# How abrasion lowers the potential of a passive metal

A metal surface lies in an oxidising slurry with no external circuit. Abrasion keeps a fraction $f$ of its area bare, and a passive film covers the rest. The eight problems below lead from the current balance to the potential drop, and then to a model aluminium surface in a mildly acidic peroxide slurry. At each **Predict** line, write down an answer before reading on.

**Conventions.** $E$ is the electrode potential of the metal against a fixed reference. Anodic and cathodic current densities $i_a$ and $i_c$ are both written as positive magnitudes. The Tafel slopes $b_a$ and $b_c$ are potentials per factor $e$ in current, so a slope per decade is $\beta=b\ln 10$. The symbol $\ln$ is the natural logarithm.

**Premises.**

1. Bare and passive areas share one potential $E$, with no ohmic drop between them.
2. The passive area carries the anodic current density $i_p(E)=i_0\,e^{(E-E_0)/b_a}$. At the same $E$, the bare area carries $K$ times as much, where $K>1$ is a constant.
3. The cathodic current density is $i_c(E)=i_0\,e^{-(E-E_0)/b_c}$ on both kinds of area, and abrasion leaves it unchanged.
4. Reverse reactions and the charging current of the interface are left out, so anodic and cathodic currents balance at every instant.

At $E=E_0$ the two exponentials equal one. Hence $E_0$ is the mixed potential of the fully passive surface, and $i_0$ is its anodic current density.

## Problem 1: The average anodic current

Find the anodic current per unit of total area at a given potential $E$.

**Predict.** Suppose $f$ is small but $K$ is large. Which product decides whether the bare patches matter?

**Solution.** The passive area contributes $(1-f)\,i_p$ and the bare area contributes $fK\,i_p$. Their sum is

$$i_a(E)=\left[(1-f)+fK\right]i_p(E)=G\,i_p(E),\qquad G=1+f(K-1).$$

The deciding product is $f(K-1)$. When it equals 1, the anodic current at fixed potential has doubled, however small $f$ itself may be.

The factor $G$ contains no potential, because both areas have the same Tafel slope. On a plot of $\ln i_a$ against $E$, abrasion therefore lifts the anodic line by $\ln G$ without tilting it.

## Problem 2: The potential drop

Find the new mixed potential, and from it the shift $\Delta E=E-E_0$.

**Predict.** The anodic line has been lifted and the cathodic line has stayed in place. Does their crossing move to higher or lower potential?

**Solution.** At $E_0$ the anodic current is now $G\,i_0$, while the cathodic current is still $i_0$. The anodic current rises with $E$ and the cathodic current falls, so they can become equal at one potential, which lies below $E_0$.

Equating them gives

$$G\,e^{\Delta E/b_a}=e^{-\Delta E/b_c}.$$

Take logarithms and collect the terms in $\Delta E$:

$$\Delta E\left(\frac1{b_a}+\frac1{b_c}\right)=-\ln G.$$

The result is

$$\boxed{\Delta E=-\frac{b_ab_c}{b_a+b_c}\,\ln\left[1+f(K-1)\right]}$$

It is convenient to write $B=b_ab_c/(b_a+b_c)$ and to call $D=-\Delta E=B\ln G$ the drop. The slopes combine like parallel resistors, so $B$ is smaller than either of them.

With slopes per decade, both the prefactor and the logarithm change form:

$$\Delta E=-\frac{\beta_a\beta_c}{\beta_a+\beta_c}\,\log_{10}\left[1+f(K-1)\right].$$

## Problem 3: Where the current goes

Find the average current density at the new mixed potential, and the local current densities on the two areas.

**Predict.** The potential has fallen. Does the metal under the surviving film now oxidise faster or slower than before abrasion?

**Solution.** The average follows from the cathodic law, since the two currents balance:

$$\bar i=i_0\,e^{-\Delta E/b_c}=i_0\,G^{\,b_a/(b_a+b_c)}.$$

The exponent lies between 0 and 1. The average current therefore rises, but by less than the factor $G$ that would apply at fixed potential.

The passive area follows its own anodic law:

$$i_{\text{passive}}=i_0\,e^{\Delta E/b_a}=i_0\,G^{-b_c/(b_a+b_c)}.$$

This is smaller than $i_0$, so the surviving film carries less current than before. The bare area carries

$$i_{\text{bare}}=K\,i_0\,G^{-b_c/(b_a+b_c)}.$$

As a check, weight the two local values by their areas. The sum is $G\,i_0\,G^{-b_c/(b_a+b_c)}$, which equals $\bar i$. The bare area supplies the share $fK/G$ of the anodic current.

## Problem 4: Limits and the inverse reading

Find the drop for $f(K-1)\ll1$, for $f=1$, and for a passive current that does not depend on potential. Then solve for $f$ when the drop is known.

**Predict.** Does each further bit of bare area lower the potential by the same amount?

**Solution.** For $f(K-1)\ll 1$, the expansion $\ln(1+y)\approx y$ gives

$$D\approx B\,f(K-1).$$

For a fully bare surface, $G=K$ and $D=B\ln K$. Between these ends the slope is

$$\frac{dD}{df}=\frac{B(K-1)}{G}.$$

It decreases as $f$ grows. The first bare patches thus lower the potential most per unit of area.

A passive current independent of potential corresponds to $b_a\to\infty$. Then $B\to b_c$ and

$$D\to b_c\ln\left[1+f(K-1)\right].$$

In this limit premise 2 makes the bare current independent of potential as well. Problem 7 removes that restriction.

Solving $D=B\ln G$ for the bare fraction gives

$$f=\frac{e^{D/B}-1}{K-1}.$$

A potential reading thus yields $f$ once $E_0$, $B$ and $K$ are known.

## Problem 5: How abrasion sets the bare fraction

Abrasives strip passive area at a rate $r$ per unit time. Bare area regains its film at the rate $1/\tau$, and it keeps the activity $K$ until it does. Find the steady $f$ and the factor $G$.

**Predict.** If the stripping rate doubles, does the drop double?

**Solution.** Stripping acts on the passive fraction $1-f$, and film growth acts on the bare fraction $f$:

$$\frac{df}{dt}=r(1-f)-\frac f\tau.$$

Setting the derivative to zero and writing $x=r\tau$ gives

$$f=\frac{x}{1+x}.$$

Starting from $f=0$, the solution is

$$f(t)=\frac{x}{1+x}\left[1-e^{-(1+x)t/\tau}\right],$$

which tends to this steady value. Insert the steady $f$ into $G$:

$$G=1+\frac{x(K-1)}{1+x}=\frac{1+Kx}{1+x}.$$

When $r$ doubles at fixed $\tau$ and $K$, $G$ is multiplied by

$$\frac{1+2Kx}{1+Kx}\cdot\frac{1+x}{1+2x}.$$

The first fraction is below 2 and the second is below 1. The extra drop is therefore smaller than $B\ln2$, whatever the initial stripping rate.

## Problem 6: The pad lifts off

At $t=0$ abrasion stops, with the surface at its steady drop $B\ln G$. Find the potential during recovery and the time at which half the drop has vanished.

**Predict.** The bare fraction halves after $\tau\ln2$. Does the potential drop halve sooner, later or at the same time?

**Solution.** With $r=0$, the bare fraction decays as $f(t)=f(0)\,e^{-t/\tau}$. The currents balance at every instant by premise 4, so

$$\Delta E(t)=-B\ln\left[1+(G-1)e^{-t/\tau}\right].$$

Half the drop remains when the bracket equals $\sqrt G$:

$$(G-1)e^{-t/\tau}=\sqrt G-1.$$

Since $G-1=(\sqrt G-1)(\sqrt G+1)$, this gives

$$t_{1/2}=\tau\ln\left(1+\sqrt G\right).$$

Because $G>1$, this time is longer than $\tau\ln2$. The potential recovers half its drop later than the surface regains half of its missing film.

## Problem 7: Unequal anodic slopes

Let the bare area have its own anodic slope $b_b<b_a$, and let $K_0>1$ be the activity ratio at $E_0$. Find the equation for the drop.

**Predict.** If $K_0$ is inserted into the boxed formula, is the calculated drop too large or too small?

**Solution.** The ratio of the two anodic current densities now depends on potential:

$$K(E)=K_0\exp\left[\left(\frac1{b_b}-\frac1{b_a}\right)(E-E_0)\right].$$

The balance at the new potential is

$$\left[1+f\left(K(E)-1\right)\right]e^{\Delta E/b_a}=e^{-\Delta E/b_c}.$$

The same logarithmic step as in Problem 2 leads to

$$D=B\ln\left[1+f\left(K(E_0-D)-1\right)\right].$$

The form survives, with $B$ still built from the passive slope $b_a$. The activity ratio must be taken at the potential reached during abrasion, which makes the equation implicit in $D$.

At $E_0$ the anodic current exceeds the cathodic current, so the new potential lies below $E_0$. With $b_b<b_a$, the ratio there is smaller than $K_0$. Inserting $K_0$ into the boxed formula therefore gives too large a drop.

## Problem 8: Aluminium in a mildly acidic peroxide slurry

Apply the chain to a model aluminium surface. All anodic charge oxidises aluminium to the +3 state, whether the product enters the film or the solution. The cathodic reaction is

$$\mathrm{H_2O_2+2H^++2e^-\to 2H_2O}.$$

The model has these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Anodic slope $b_a$ | 0.2 V per factor $e$ |
| Cathodic slope $b_c$ | 0.05 V per factor $e$ |
| Activity ratio $K$ | 1000 |
| Stripping rate $r$ | 0.02 per second |
| Film recovery time $\tau$ | 1 s |
| Passive current density $i_0$ | 0.1 A/m² |

Find the bare fraction, the potential shift, the currents, the oxidation rate and the recovery time. Then treat three variations: a doubled stripping rate, a drop reading of 0.1 V, and a bare area with the assumed slope $b_b=$ 0.1 V per factor $e$.

**Predict.** The bare fraction will come out as 1.96 percent. Is the anodic current still carried mainly by the passive area?

**Solution.**

**Bare fraction and activity factor.** The product $x=r\tau$ is 0.0200, so $f=x/(1+x)$ is 0.0196. The factor $G=1+f(K-1)$ is 20.6. The bare share $fK/G$ of the anodic current is 95.2 percent, so the bare area carries most of it.

**Potential.** The combined slope $B$ is 0.0400 V. The shift is

$\Delta E=-B\ln G=$ −0.121 V.

**Currents.** The current densities follow from Problem 3:

| Current density | Value in A/m² |
|---|---|
| Average during abrasion | 1.12 |
| On the passive area | 0.0546 |
| On the bare area | 54.6 |

The average is 11.2 times the value without abrasion. At fixed potential the factor would have been $G$, and the potential drop accounts for the difference.

Current density per unit of total area is plotted on a logarithmic scale against $E-E_0$, with $b_a=$ 0.2 V and $b_c=$ 0.05 V per factor $e$, $i_0=$ 0.1 A/m², $K=$ 1000 and, during abrasion, $f=$ 0.0196. Abrasion lifts the anodic line without tilting it, so its crossing with the unchanged cathodic line moves to lower potential and higher current. The current at the crossing rises by less than the vertical distance between the two anodic lines.

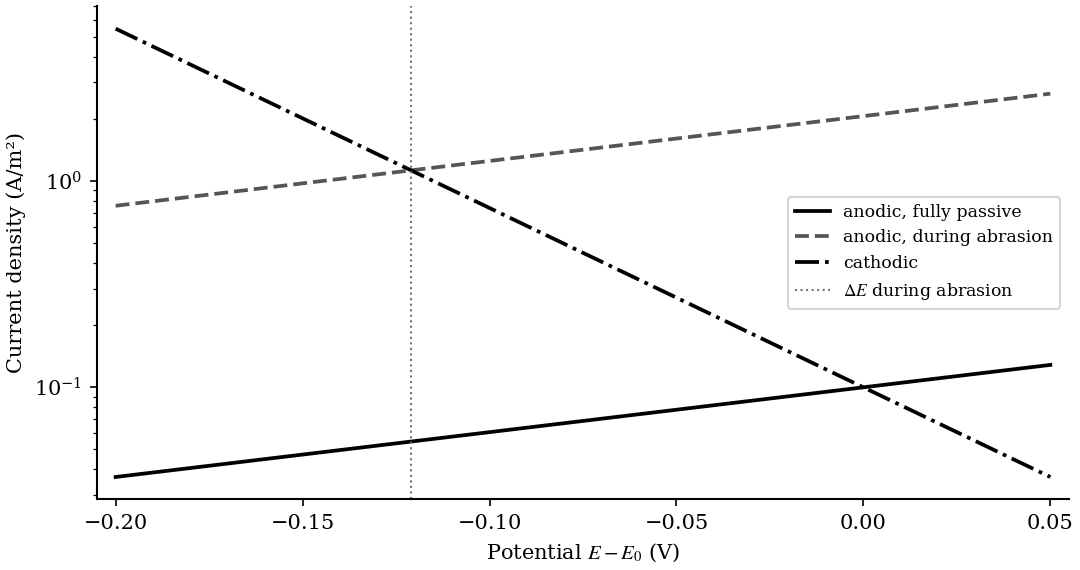

**Oxidation rate.** Each aluminium atom gives up three electrons, so atoms are oxidised at the rate $\bar i/(3e)$ per unit area, where $e$ here is the elementary charge. This is 2.34 atoms per nm² and second. Each peroxide molecule takes up two electrons, so 3/2 molecules are consumed per oxidised atom, or 3.51 per nm² and second.

**Recovery.** After the pad lifts, half the drop has vanished at $t_{1/2}=\tau\ln(1+\sqrt G)=$ 1.71 s. Half the bare area has regained its film earlier, at $\tau\ln2=$ 0.693 s.

**Doubled stripping rate.** With $r$ doubled and the other parameters fixed, the drop grows from 0.121 V to 0.147 V. The increase of 0.0260 V stays below the bound $B\ln2=$ 0.0277 V from Problem 5.

**Inverse reading.** For a drop of 0.1 V, the inverse formula of Problem 4 gives $f=$ 0.0112. This is smaller than the bare fraction found above, as the smaller drop requires.

**Unequal slopes.** Keep the tabulated $K$ as the ratio $K_0$ at $E_0$ and use the slope $b_b$ on the bare area. The implicit equation of Problem 7 then gives a drop of 0.102 V. The activity ratio at the potential reached is 601, and this lower ratio reduces the drop from the equal-slope value of 0.121 V.

These values belong to the model with its assumed parameters. Within it, abrasion moves the potential by −0.121 V, and the logarithm of $1+f(K-1)$ links that shift to the bare fraction.